# Thread-limited relaxation of strained silicon on a virtual substrate

## Statement

A (001) silicon layer of thickness $h$ lies in biaxial tension on a virtual substrate, that is, on a relaxed SiGe buffer of larger lattice constant. Threading dislocations, or threads, run from the buffer through the layer to its free surface, $\rho$ of them per unit area of interface. The part of a thread inside the layer is its arm. A gliding arm leaves a misfit segment behind it in the interface, and the mean in-plane elastic strain $e$ of the layer falls from its initial value $e_0$. Under premises P1 to P6 below, three results hold.

**Strain relief.** When the arms have travelled a mean distance $L$, the strain is

$$e=e_0-\tfrac12\,b_{\rm eff}\,\rho L. \tag{1}$$

Here $b_{\rm eff}$ is the component of the Burgers vector that lies in the interface and is perpendicular to the misfit segment. It equals half the length $b$ of the Burgers vector.

**Glide law.** If $e_0$ exceeds the equilibrium strain $e_{\rm eq}$, each arm moves with the velocity

$$v=k\,(e-e_{\rm eq}),\qquad e_{\rm eq}=\frac{\Gamma}{M h\,b_{\rm eff}}, \tag{2}$$

where $\Gamma$ is the energy per unit length of a misfit segment, $M$ is the biaxial modulus, and $k$ is a constant with the dimension of a velocity. If $e_0\le e_{\rm eq}$, the arms stay at rest.

**Relaxation law.** If $e_0>e_{\rm eq}$, the excess strain decays exponentially with the time $t$:

$$e(t)-e_{\rm eq}=(e_0-e_{\rm eq})\,\exp(-t/\tau),\qquad \tau=\frac{2}{b_{\rm eff}\,\rho\,k}. \tag{3}$$

The thread density sets the rate of relaxation and does not enter its end point $e_{\rm eq}$.

## Premises and conventions

The axes $x$, $y$, $z$ lie along the cube axes of the crystal, with $z$ pointing from the interface to the free surface. Tensile strain and stress are positive. Strains and stresses without further qualification are means over the layer.

**P1. Layer.** The layer is a linearly elastic cubic crystal with lattice constant $a$ and stiffnesses $C_{11}$, $C_{12}$, $C_{44}$, treated in the theory of small strains. Its thickness is constant, its lateral extent is unbounded and its surface is free of traction. The substrate, of in-plane lattice constant $a_s$, fixes the in-plane dimensions of the layer. At $t=0$ the interface holds no misfit segments, so that $e_0=(a_s-a)/a>0$.

**P2. Threads.** Every thread is a perfect, undissociated dislocation that glides on a $\{111\}$ plane and has a Burgers vector of type $\tfrac a2\langle101\rangle$ inclined to the interface. The threads are shared equally among the slip systems of this kind, and their positions are random and uncorrelated.

**P3. Arms.** An arm is straight, runs along the steepest line of its glide plane and moves parallel to the interface without changing shape. The part of the thread in the buffer stays in place.

**P4. Fixed density.** No arm is blocked or annihilated, no arm multiplies, and no new dislocation nucleates. The density of moving arms is therefore $\rho$ at all times.

**P5. Energy.** The energy of the layer is the elastic energy of its mean strain plus a constant $\Gamma>0$ for each unit length of misfit segment. The value of $\Gamma$ may depend on $h$, but it is independent of the other segments. The energy of an arm does not depend on its position, and no separate energy is assigned to the step it leaves on the surface.

**P6. Drag.** An arm has no inertia. The net force $F$ on it is balanced by a drag $B\ell v$, where $\ell$ is its length and $B$ is a drag coefficient. The temperature is constant, and so are $B$, $\Gamma$, $e_0$ and the stiffnesses.

## Proof

### Step 1. Geometry of the slip systems

The four $\{111\}$ planes have the unit normals

$$\mathbf n=\frac{(s_1,\,s_2,\,1)}{\sqrt3},\qquad s_1,s_2=\pm1 .$$

Each makes an angle $\theta$ with the interface, where $\cos\theta=n_z=1/\sqrt3$ and $\sin\theta=\sqrt{2/3}$. By P3 an arm spans the thickness $h$ along the steepest line of such a plane, so its length is

$$\ell=\frac{h}{\sin\theta}. \tag{4}$$

A glide plane cuts the interface along the unit vector $\boldsymbol\xi$, which is the direction of the misfit segment and of the motion of the arm. The unit vector in the interface perpendicular to the segment is $\mathbf u$:

$$\boldsymbol\xi=\frac{(-s_2,\,s_1,\,0)}{\sqrt2},\qquad \mathbf u=\frac{(s_1,\,s_2,\,0)}{\sqrt2}.$$

The two planes with $s_1s_2=1$ give segments along $[1\bar10]$, and the two with $s_1s_2=-1$ give segments along $[110]$. The segments thus form two perpendicular families.

A Burgers vector for glide satisfies $\mathbf b\cdot\mathbf n=0$. Up to sign, each plane contains two inclined vectors of the type required by P2:

$$\mathbf b_1=\frac a2\,(s_1,\,0,\,-1),\qquad \mathbf b_2=\frac a2\,(0,\,s_2,\,-1). \tag{5}$$

Four planes with two vectors each make eight slip systems. Both vectors have the length $b=a/\sqrt2$. For both, $|\mathbf b\cdot\boldsymbol\xi|=a/(2\sqrt2)=b/2$, so the acute angle $\chi$ between the Burgers vector and the misfit line has $\cos\chi=1/2$. The component along $\mathbf u$ is also the same in all eight systems:

$$b_{\rm eff}=\mathbf b\cdot\mathbf u=\frac{a}{2\sqrt2}=\frac b2. \tag{6}$$

When an arm passes, the crystal on the side to which $\mathbf n$ points is displaced relative to the other side. The displacement is $\mathbf b$ for one direction of motion along the line $\boldsymbol\xi$ and $-\mathbf b$ for the opposite direction. Whatever the sign of its own Burgers vector, a thread therefore has one direction of motion that produces the displacement (5). This direction is called forward, and travel is counted positive along it.

### Step 2. Plastic distortion made by one arm

An arm that travels a distance $l$ sweeps the area $\ell l$ of its glide plane. A dislocation line cannot end inside the crystal, and the lower part of the thread stays in place. The arm therefore remains joined to that part by a misfit segment of length $l$.

Across the swept area the displacement jumps by $\mathbf b$. The displacement gradient then contains a term $b_in_j$ multiplied by a delta function of the distance from that area, and this term is the plastic distortion. Its integral over the volume is $b_in_j\,\ell l$. A piece of layer with interface area $S$ has the volume $Sh$, so by (4) one arm contributes

$$\frac{b_in_j\,\ell l}{Sh}=\frac{b_in_j\,l}{S\sin\theta} \tag{7}$$

to the mean plastic distortion of the piece. The thickness cancels because the swept area and the volume are both proportional to it.

### Step 3. Sum over the slip systems

The area $S$ holds $\rho S/8$ threads of each system. Let the arms of every system have the same mean travel $L$; Step 6 shows that the motion preserves this equality. Expression (7) is linear in $l$, so the travels of individual arms can be replaced by their mean. The total plastic distortion is

$$\beta^{p}_{ij}=\frac{\rho L}{8\sin\theta}\sum_{\text{systems}}b_in_j. \tag{8}$$

For one plane, $\mathbf b_1+\mathbf b_2=\tfrac a2(s_1,s_2,-2)$. With $s_1^2=s_2^2=1$, the two systems of this plane contribute to the sum the matrix

$$\frac{a}{2\sqrt3}\begin{pmatrix}1&s_1s_2&s_1\\ s_1s_2&1&s_2\\ -2s_1&-2s_2&-2\end{pmatrix}.$$

In the sum over the four planes the entries $s_1$, $s_2$ and $s_1s_2$ cancel, and the diagonal entries are multiplied by four. The sum is $(2a/\sqrt3)\,{\rm diag}(1,1,-2)$. Inserting it in (8), with $\sin\theta=\sqrt{2/3}$ and (6), gives

$$\beta^{p}=\frac{\rho L\,a}{4\sqrt2}\,{\rm diag}(1,1,-2)=\frac{b_{\rm eff}\,\rho L}{2}\,{\rm diag}(1,1,-2). \tag{9}$$

This tensor is symmetric, so it is itself the plastic strain. In the plane of the layer it is an equal extension along $x$ and $y$, without shear.

The total strain is the sum of the elastic and plastic strains. By P1 the substrate holds each in-plane normal component of the total strain at $e_0$. Hence $e+b_{\rm eff}\rho L/2=e_0$, which proves (1).

The factor $1/2$ can be expressed through the spacing of the segments. The misfit line length per unit area is $\rho L$, and each of the two families holds half of it. The mean spacing $p$ within a family is the reciprocal of its line length per unit area, so

$$p=\frac{2}{\rho L},\qquad e_0-e=\frac{b_{\rm eff}}{p}. \tag{10}$$

### Step 4. Stress and elastic energy

Averaged over a plane parallel to the interface, the equations of mechanical equilibrium make $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ independent of $z$. They vanish at the free surface, and so their means vanish throughout the layer. With the elastic strains $e_{xx}=e_{yy}=e$, Hooke's law for a cubic crystal gives

$$\sigma_{zz}=2C_{12}\,e+C_{11}\,e_{zz}=0,\qquad e_{zz}=-\frac{2C_{12}}{C_{11}}\,e .$$

The in-plane stress is $\sigma=\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})e+C_{12}e_{zz}$. Substituting $e_{zz}$ yields

$$\sigma=Me,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{11}$$

The elastic energy per unit volume is $\tfrac12(\sigma_{xx}e_{xx}+\sigma_{yy}e_{yy})=Me^2$. By P5 the energy per unit area of interface is then

$$U=Mh\,e^2+\Gamma\rho L. \tag{12}$$

### Step 5. Force on an arm

Let one arm advance by $dl$. By the Peach–Koehler relation, the stress does the work $b_i\sigma_{ij}n_j$ per unit of swept area, with summation over repeated indexes. For the stress ${\rm diag}(\sigma,\sigma,0)$ and either vector in (5),

$$b_i\sigma_{ij}n_j=\frac{\sigma a}{2\sqrt3}=\sigma\,b_{\rm eff}\sin\theta .$$

The swept area is $\ell\,dl$, so by (4) the work is $\sigma b_{\rm eff}h\,dl$. It is positive for forward motion under tension. The same advance lengthens the misfit segment by $dl$ and costs the energy $\Gamma\,dl$. The net force is the difference per unit advance:

$$F=Mh\,b_{\rm eff}\,e-\Gamma=Mh\,b_{\rm eff}\,(e-e_{\rm eq}), \tag{13}$$

with $e_{\rm eq}$ as defined in (2). This force is the same in all eight systems.

The energy (12) gives the same force and identifies $e_{\rm eq}$. From (1), $de/dL=-b_{\rm eff}\rho/2$, and therefore

$$\frac{dU}{dL}=-Mh\,b_{\rm eff}\,\rho\,e+\Gamma\rho=-\rho F,\qquad \frac{d^2U}{dL^2}=\tfrac12Mh\,b_{\rm eff}^2\,\rho^2>0 .$$

If $e_0>e_{\rm eq}$, the energy has its minimum at the positive travel for which $e=e_{\rm eq}$, so $e_{\rm eq}$ is the equilibrium strain. If $e_0\le e_{\rm eq}$, any forward travel raises the energy. Backward travel raises it as well, since it increases the strain and also creates misfit line. In that case the arms stay at rest and the layer keeps the strain $e_0$.

### Step 6. Velocity of an arm

From here on let $e_0>e_{\rm eq}$. By P6, $F=B\ell v$. Inserting (4) and (13) gives

$$v=\frac{F\sin\theta}{Bh}=k\,(e-e_{\rm eq}),\qquad k=\frac{M\,b_{\rm eff}\sin\theta}{B}=\frac{Mb}{\sqrt6\,B}. \tag{14}$$

This proves (2) and shows that $k$ contains neither $h$ nor $\rho$.

The equality of travels used in Step 3 can now be justified. For arbitrary travels, the plastic strain is linear in the eight mean travels, the stress is linear in the elastic strain, and each velocity is linear in the stress apart from a constant. The eight mean travels thus obey a system of linear differential equations with constant coefficients, which has a unique solution for given initial values. Equal travels produce equal biaxial stress by Steps 3 and 4, and that stress produces equal velocities by (13) and (14). Since all travels start from zero, the solution with equal travels is that unique solution.

### Step 7. The rate equation and its solution

By P4 every arm moves with the velocity (14) and $\rho$ is constant, so $dL/dt=v$. Differentiating (1) gives

$$\frac{de}{dt}=-\tfrac12\,b_{\rm eff}\,\rho\,v=-\tfrac12\,b_{\rm eff}\,\rho\,k\,(e-e_{\rm eq})=-\frac{e-e_{\rm eq}}{\tau}. \tag{15}$$

By P1, P4 and P6, both $\tau$ and $e_{\rm eq}$ are constant. Multiplication by the integrating factor $\exp(t/\tau)$ turns (15) into

$$\frac{d}{dt}\Big[(e-e_{\rm eq})\exp(t/\tau)\Big]=0 .$$

The bracket keeps its initial value $e_0-e_{\rm eq}$, which proves (3). The excess strain is positive at every finite time, so the arms move forward throughout, as the use of (13) requires. ∎

## Consequences

Write $\Delta=e_0-e_{\rm eq}$ for the initial excess strain and $v_0=k\Delta$ for the initial velocity.

**Travel and spacing.** By (2) and (3), $v=v_0\exp(-t/\tau)$. Integration from $0$ to $t$ gives

$$L(t)=L_\infty\big[1-\exp(-t/\tau)\big],\qquad L_\infty=v_0\tau=\frac{2\Delta}{b_{\rm eff}\,\rho}. \tag{16}$$

By (10) the final spacing is $p_\infty=b_{\rm eff}/\Delta$, which is independent of $\rho$. Halving the thread density thus leaves the final misfit line length unchanged and doubles both the distance each arm must cover and the time constant.

**Strain budget.** Suppose that the layer may lose at most the strain $\delta$, with $0<\delta<\Delta$. The loss $e_0-e=\Delta[1-\exp(-t/\tau)]$ increases with time and reaches $\delta$ at

$$t_\delta=-\frac{2}{b_{\rm eff}\,\rho\,k}\,\ln\!\Big(1-\frac{\delta}{\Delta}\Big). \tag{17}$$

The product $\rho\,t_\delta$ does not depend on $\rho$. An anneal of duration $t_a$ therefore stays within the budget if the thread density does not exceed

$$\rho_{\max}=-\frac{2}{b_{\rm eff}\,k\,t_a}\,\ln\!\Big(1-\frac{\delta}{\Delta}\Big). \tag{18}$$

**Crossings.** The positions of the threads are uncorrelated, so an arm that advances by $dL$ passes on average $dL/p=\rho L\,dL/2$ segments of the perpendicular family. Integrating from zero travel, and then using (1), gives the mean number of crossings per arm:

$$N=\frac{\rho L^2}{4}=\frac{(e_0-e)^2}{\rho\,b_{\rm eff}^2}. \tag{19}$$

P4 requires the arms to pass all these crossings without being stopped.

**A bound when arms are blocked.** Replace P4 by the weaker premise that arms may stop, in equal numbers in the eight systems, while none is created. The moving arms then have a density $\rho_m(t)\le\rho$ and still obey (2). The mean travel of all arms grows as $dL/dt=(\rho_m/\rho)\,v$, so $\rho_m$ replaces $\rho$ in (15). Separating the variables gives

$$e-e_{\rm eq}=\Delta\exp\!\Big[-\tfrac12\,b_{\rm eff}\,k\int_0^t\rho_m(t')\,dt'\Big]\ \ge\ \Delta\exp(-t/\tau). \tag{20}$$

Under this weaker premise, (3) is a lower bound on the remaining strain, and (17) is a lower bound on the time needed to use up the budget.

## Numerical illustration

Take a strained silicon layer of thickness 30 nm and initial strain 0.80 % on a high-defect buffer with 10⁷ threads per cm². The model has an assumed lattice constant $a$ of 0.54 nm and an assumed glide coefficient $k$ of 100 µm/s at the temperature of the anneal. The stiffnesses of silicon are the compiled values listed by Oses (2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Their temperature is not stated, and the model uses them unchanged during the anneal. The results below are those of this model.

**Line energy.** For $\Gamma$ the model takes the energy of a straight dislocation in an isotropic medium of shear modulus $G$ and Poisson ratio $\nu$. The outer cut-off radius is assumed to be $h$ and the inner one $b$, with no further core energy. With $\cos\chi=1/2$,

$$\Gamma=\frac{Gb^2}{4\pi}\Big(\cos^2\chi+\frac{\sin^2\chi}{1-\nu}\Big)\ln\frac hb=\frac{Gb^2\,(1-\nu/4)}{4\pi(1-\nu)}\,\ln\frac hb. \tag{21}$$

The isotropic constants are taken as the Voigt averages of the stiffnesses, with $\lambda$ the Lamé constant:

$$G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad \nu=\frac{\lambda}{2(\lambda+G)}.$$

These give $G$ = 68.0 GPa and $\nu$ = 0.218. The Burgers vector has the length 0.382 nm, so $b_{\rm eff}$ = 0.191 nm and $\Gamma$ = 26.0 eV/nm.

**Equilibrium strain.** Equation (11) gives $M$ = 180 GPa and an initial stress of 1.44 GPa. By (2) the equilibrium strain is 0.403 %. This is below $e_0$, so the layer relaxes, with an initial excess strain $\Delta$ of 0.397 %.

**Kinetics.** The arms start at $v_0$ = 397 nm/s, and the time constant in (3) is $\tau$ = 1050 s. Equations (3), (16), (10) and (19) give the following course of the anneal.

| Time (s) | Strain $e$ (%) | Relaxed fraction $(e_0-e)/e_0$ (%) | Travel $L$ (µm) | Spacing $p$ (nm) | Crossings $N$ |
|---|---|---|---|---|---|
| 60 | 0.778 | 2.76 | 23.1 | 865 | 13.4 |
| 600 | 0.627 | 21.6 | 181 | 110 | 820 |
| 3600 | 0.416 | 48.0 | 402 | 49.7 | 4040 |
| $\infty$ | 0.403 | 49.6 | 415 | 48.1 | 4310 |

**Budget.** Allow the layer to lose 1.0 % of its initial strain. By (1) this loss corresponds to a mean travel of 8.38 µm, and by (17) it is reached after 21.3 s. An anneal of 600 s on this buffer therefore exceeds the budget. By (18), the same anneal stays within the budget if the buffer has at most 3.56 × 10⁵ threads per cm², a density lower than the given one by a factor of 28.1.

The relaxation law (3) is plotted against a logarithmic time axis for the given buffer and two buffers with fewer threads, all with $h$ = 30 nm, $e_0$ = 0.80 % and $k$ = 100 µm/s. A lower thread density shifts the curve to later times without changing its shape or its end point, $e_{\rm eq}$ = 0.403 %. At the marked duration $t_a$ = 600 s, the layer on the given buffer has lost 21.6 % of its initial strain, and only the lowest of the three densities, which lies below $\rho_{\max}$, keeps the loss within the budget.

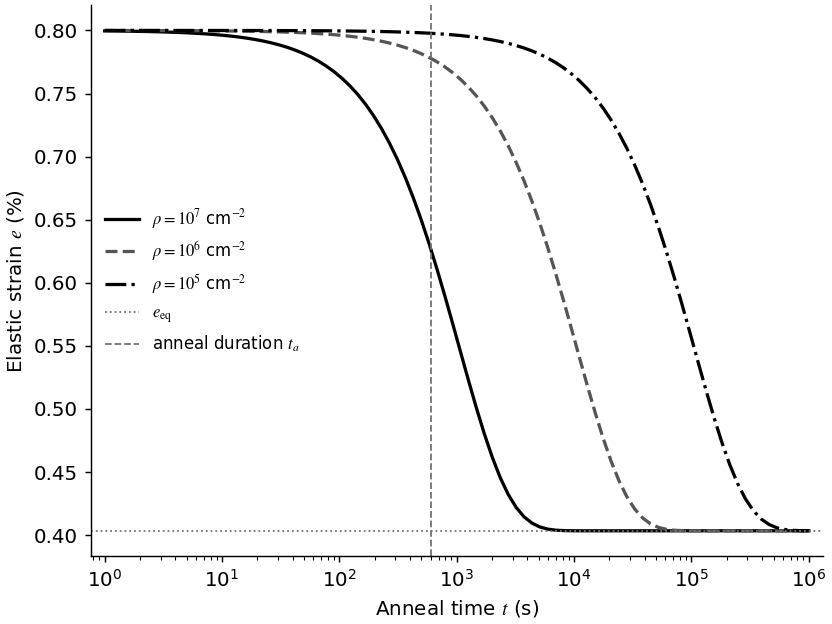

